**Noise of depletion-region generation current in reverse bias**

**Statement**

Generation centres in the depletion layer of a reverse-biased junction emit electrons and holes in turn. An occupied centre emits its electron to the conduction band at rate e_n. An empty centre emits a hole to the valence band at rate e_p. Write

Λ = e_n + e_p, u = e_n e_p/Λ², ω = 2πf.

Let I be the magnitude of the mean generation current, q the elementary charge and S_I(f) the one-sided spectral density of the current, defined for f ≥ 0. In this convention independent arrivals of charge q give S_I = 2qI.

(a) At low frequency, ω ≪ Λ,

S_I = 2qI (e_n² + e_p²)/(e_n + e_p)²,

wherever the centres lie in the layer. For e_n = e_p this is one half of 2qI.

(b) For centres spread uniformly through a planar layer of uniform permittivity,

S_I(f) = 2qI { 2/3 + (1/3 − 2u)/[1 + (ω/Λ)²] }.

(c) Under the conditions of (b), at frequencies with ω ≫ Λ but still far below the inverse carrier transit time,

S_I = (2/3) 2qI.

The doping profile does not enter (a), (b) or (c).

**Premises**

1. The layer is planar, with sharp edges at x = 0 on the p side and x = W on the n side. The doping is nonzero at both edges and the permittivity ε is uniform.
2. The voltage across the layer is constant. Majority carriers at the edges adjust instantly on the time scales considered.
3. Emitted carriers leave the layer without recapture or multiplication. Their transit time is so short that each emission produces a current pulse that may be treated as a delta function.
4. All centres have the same constant rates e_n and e_p, and they act independently. Capture of free carriers by the centres is neglected.
5. The charge of one centre is a small perturbation. Its effect on the layer is kept to first order, and W and the number of active centres are held constant.
6. Generation in the layer is the one source of current considered. There is no illumination.

**Proof**

**Step 1. Charge delivered by each emission**

Let the charge of a centre at x change by Q. The edges shift slightly, which to first order adds sheet charges Q_p at x = 0 and Q_n at x = W. The neutral regions outside carry no added field, so by Gauss's law

Q_p + Q_n + Q = 0.

Average the added field over the junction area A. It is Q_p/(εA) between 0 and x, and (Q_p + Q)/(εA) between x and W. The voltage is constant, so the integral of the added field vanishes:

Q_p x + (Q_p + Q)(W − x) = 0.

Hence

Q_p = −Q(1 − x/W), Q_n = −Q x/W.

The doping has dropped out, because the fixed space charge is the same before and after the change.

*Electron emission.* The centre's charge changes by Q = +q, and the electron reaches the n side, bringing charge −q. The n side must end with the added charge Q_n = −q x/W. It therefore passes the excess, −q − (−q x/W) = −q(1 − x/W), to the external circuit. The magnitude of the charge delivered is qa, with

a = 1 − x/W.

*Hole emission.* The centre's charge changes by Q = −q, and the hole brings +q to the p side. The p side must end with Q_p = +q(1 − x/W), so it passes +q x/W to the external circuit. The magnitude delivered is qb, with

b = x/W.

Negative charge leaving through the n contact and positive charge leaving through the p contact are currents of the same direction round the circuit. Both pulses therefore add to I with the same sign, and since a + b = 1, one complete cycle delivers q.

**Step 2. Mean current**

Let P₁(t) be the probability that a centre is occupied. Hole emission fills an empty centre with an electron, and electron emission empties an occupied one, so

dP₁/dt = e_p(1 − P₁) − e_n P₁.

The stationary solution is P₁ = e_p/Λ. Electron emissions then occur at the mean rate

r = e_n e_p/Λ,

and hole emissions occur at e_p(1 − P₁) = e_p e_n/Λ = r as well. One centre contributes the mean current q r(a + b) = qr. For N centres, I = Nqr.

**Step 3. Emission rates after a given emission**

An electron emission at time 0 leaves the centre empty. The solution of the rate equation with P₁(0) = 0 is

P₁(τ | empty) = (e_p/Λ)(1 − e^(−Λτ)).

A hole emission leaves the centre occupied. The solution with P₁(0) = 1 is

P₁(τ | occupied) = e_p/Λ + (e_n/Λ) e^(−Λτ).

Multiplying P₁ by e_n gives the later electron emission rate, and multiplying 1 − P₁ by e_p gives the later hole emission rate. For τ > 0:

- electron after electron: r(1 − e^(−Λτ))
- hole after electron: r[1 + (e_p/e_n) e^(−Λτ)]
- electron after hole: r[1 + (e_n/e_p) e^(−Λτ)]
- hole after hole: r(1 − e^(−Λτ))

An emission lowers the rate of further emissions of its own kind and raises the rate of the other kind. The first effect reduces the noise, and the second increases it.

**Step 4. Autocovariance of the current**

The current of one centre is a train of delta pulses with weights qa and qb. For τ > 0, its autocovariance C(τ) is the sum over the four ordered pairs. Each term is the product of the two weights, the rate r of the first emission, and the excess of the second emission's conditional rate over r:

C(τ) = q² r² K e^(−Λτ),

K = ab(e_p/e_n + e_n/e_p) − a² − b².

The autocovariance is even in τ. Each pulse paired with itself adds the term q² r(a² + b²) δ(τ).

**Step 5. Spectrum of one centre**

By the Wiener–Khinchin theorem for a stationary process, the one-sided density is

S(f) = 2 ∫ C(τ) cos ωτ dτ, over all τ.

The delta term contributes 2q² r(a² + b²). The exponential term contributes equally from both signs of τ, and

∫₀^∞ e^(−Λτ) cos ωτ dτ = Λ/(Λ² + ω²).

Therefore

S(f) = 2q² r { a² + b² + 2rKΛ/(Λ² + ω²) }.

To simplify the second term, use r = uΛ:

2rKΛ/(Λ² + ω²) = 2uK/[1 + (ω/Λ)²].

Next,

u(e_p/e_n + e_n/e_p) = (e_p² + e_n²)/Λ² = 1 − 2u,

because Λ² = e_n² + e_p² + 2e_n e_p. With a² + b² = 1 − 2ab, which follows from a + b = 1,

uK = ab(1 − 2u) − u(1 − 2ab) = ab − u.

The spectrum of one centre is thus S(f) = 2q² r F(f), with

F(f) = 1 − 2ab + 2(ab − u)/[1 + (ω/Λ)²].

**Step 6. Low frequency: proof of (a)**

At ω → 0 the terms in ab cancel:

F(0) = 1 − 2u = (e_n² + e_p²)/(e_n + e_p)².

The position has disappeared. Independent centres add their spectral densities, so N of them give

S_I = 2q² N r F(0) = 2qI F(0).

This proves (a). Moreover,

F(0) − 1/2 = (e_n − e_p)²/(2Λ²) ≥ 0.

The factor is therefore smallest, 1/2, at equal rates. It tends to 1 when either rate becomes much smaller than the other, since then u → 0.

**Step 7. Average over position: proof of (b) and (c)**

For uniformly distributed centres, z = x/W is uniform between 0 and 1. The mean of ab is

∫₀¹ z(1 − z) dz = 1/2 − 1/3 = 1/6.

Since F(f) is linear in ab, its mean is

⟨F(f)⟩ = 2/3 + (1/3 − 2u)/[1 + (ω/Λ)²].

Every centre has the same mean current qr, so all positions carry equal weight in the sum of spectral densities, and S_I = 2qI⟨F⟩. This proves (b). For ω ≫ Λ the second term vanishes and 2/3 remains, which proves (c). Premise 3 sets the upper frequency limit: the pulses count as delta functions as long as ω times the transit time is small.

**Second proof of the low-frequency factor**

The result (a) also follows from counting cycles. Let N_e(t) and N_h(t) be the numbers of electron and hole emissions of one centre during a time t. Emissions alternate, so these numbers differ by at most 1. The delivered charge is

q(aN_e + bN_h) = qN_e + qb(N_h − N_e).

It differs from qN_e by at most q, whatever the position. This bounded difference does not affect the limit of variance divided by t as t → ∞.

The time between successive electron emissions is the sum of two independent exponential waiting times, with means 1/e_p and 1/e_n. Its mean and variance are

μ = 1/e_n + 1/e_p, σ² = 1/e_n² + 1/e_p².

The renewal theorem for cycle times of finite variance gives

Var N_e/⟨N_e⟩ → σ²/μ² = (e_n² + e_p²)/(e_n + e_p)².

For a stationary current, the variance of the charge delivered in time t is ∫ (t − |τ|) C(τ) dτ, taken from −t to t. The autocovariance decays exponentially, so this variance divided by t tends to ∫ C(τ) dτ = S(0)/2. With ⟨N_e⟩ = rt,

S(0) = 2q² r σ²/μ²,

in agreement with Step 6.

**Consequences**

*Direction of the step in the spectrum.* The sign of 1/3 − 2u decides whether ⟨F⟩ rises or falls with frequency. The spectrum is flat when u = 1/6. With ρ = e_n/e_p this condition reads

ρ/(1 + ρ)² = 1/6, or ρ² − 4ρ + 1 = 0,

with roots ρ = 2 ± √3. The two roots are reciprocals of each other. If the larger rate is less than 2 + √3 = 3.73 times the smaller, the noise rises with frequency towards (2/3) 2qI. If the ratio is greater, the noise falls towards that value.

Frequency, in the form ω/Λ, is varied in the plot of ⟨F⟩ = S_I/(2qI) for uniformly distributed centres, with e_n/e_p fixed at 1, 2, 2 + √3 or 8 on each curve. The curves for ratios 1 and 2 rise, the one for 2 + √3 is flat, and the one for 8 falls. They start from different low-frequency values, change mainly around ω = Λ, and come together at 2/3.

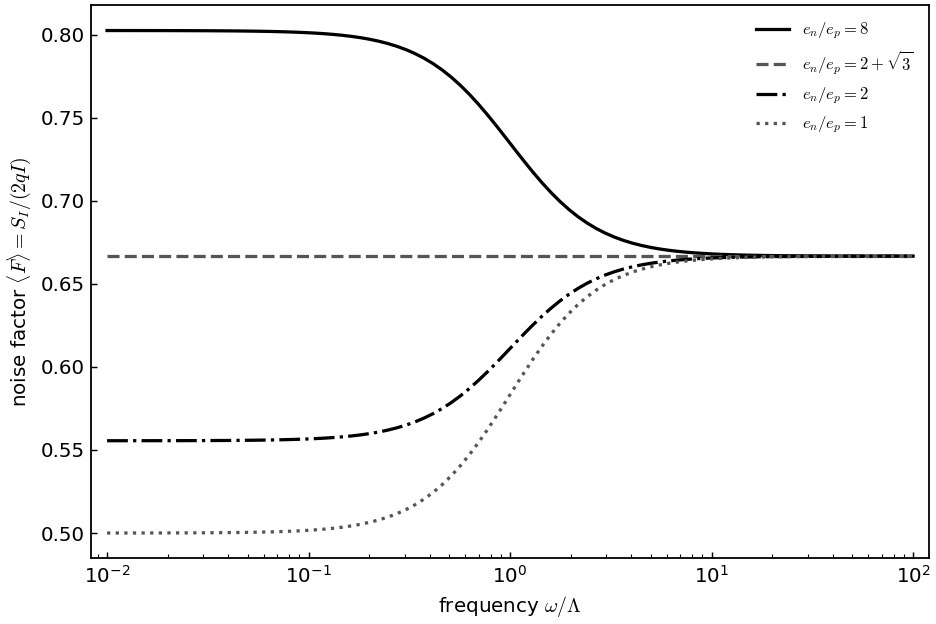

*Noise in a band.* Let f_c = Λ/(2π). Integrating (b) from 0 to B gives the mean square current fluctuation

⟨δI²⟩ = 2qI [ (2/3)B + (1/3 − 2u) f_c arctan(B/f_c) ],

because ∫₀^B df/[1 + (f/f_c)²] = f_c arctan(B/f_c).

**Illustration: dark current of a model InGaAs photodiode**

Consider an unilluminated photodiode whose depletion layer lies entirely in InGaAs of one composition, so that the permittivity is uniform. All device parameters here are assumed:

- junction area: 10⁻⁴ cm²
- depletion width W: 2000 nm
- density of centres, uniform in the layer: 10¹⁴ cm⁻³
- electron emission rate e_n: 10000 s⁻¹
- hole emission rate e_p: 5000 s⁻¹
- velocity of both carriers: 5 × 10⁶ cm/s

*Mean current.* The layer contains N = 2.00 × 10⁶ centres. Each completes r = 3330 cycles per second, so the dark current is

I = Nqr = 1.07 × 10⁻⁹ A.

*Spectrum.* The rates give u = 0.222 and f_c = 2390 Hz. The low-frequency factor is F(0) = 0.556. From (b):

- at 100 Hz, ⟨F⟩ = 0.556 and S_I = 1.90 × 10⁻²⁸ A²/Hz
- at 10⁶ Hz, ⟨F⟩ = 0.667 and S_I = 2.28 × 10⁻²⁸ A²/Hz

The noise rises with frequency, as it must for a rate ratio of 2, which is below 2 + √3.

*Transit time.* A carrier crosses at most the full width, which takes W divided by its velocity, 4.00 × 10⁻¹¹ s. At the higher of the two frequencies the product of ω and this time is 2.51 × 10⁻⁴, so the pulses may be treated as delta functions there.

*Noise in a band.* From 0 to B = 10000 Hz the root-mean-square fluctuation is 1.47 × 10⁻¹² A. Independent arrivals of charge q with the same mean current would give √(2qIB) = 1.85 × 10⁻¹² A.

*Current inferred from noise.* Dividing the low-frequency density by 2q gives F(0) I = 5.93 × 10⁻¹⁰ A instead of I. In this model, a reading of the low-frequency noise as 2qI would therefore underestimate the dark current by the factor F(0) = 0.556.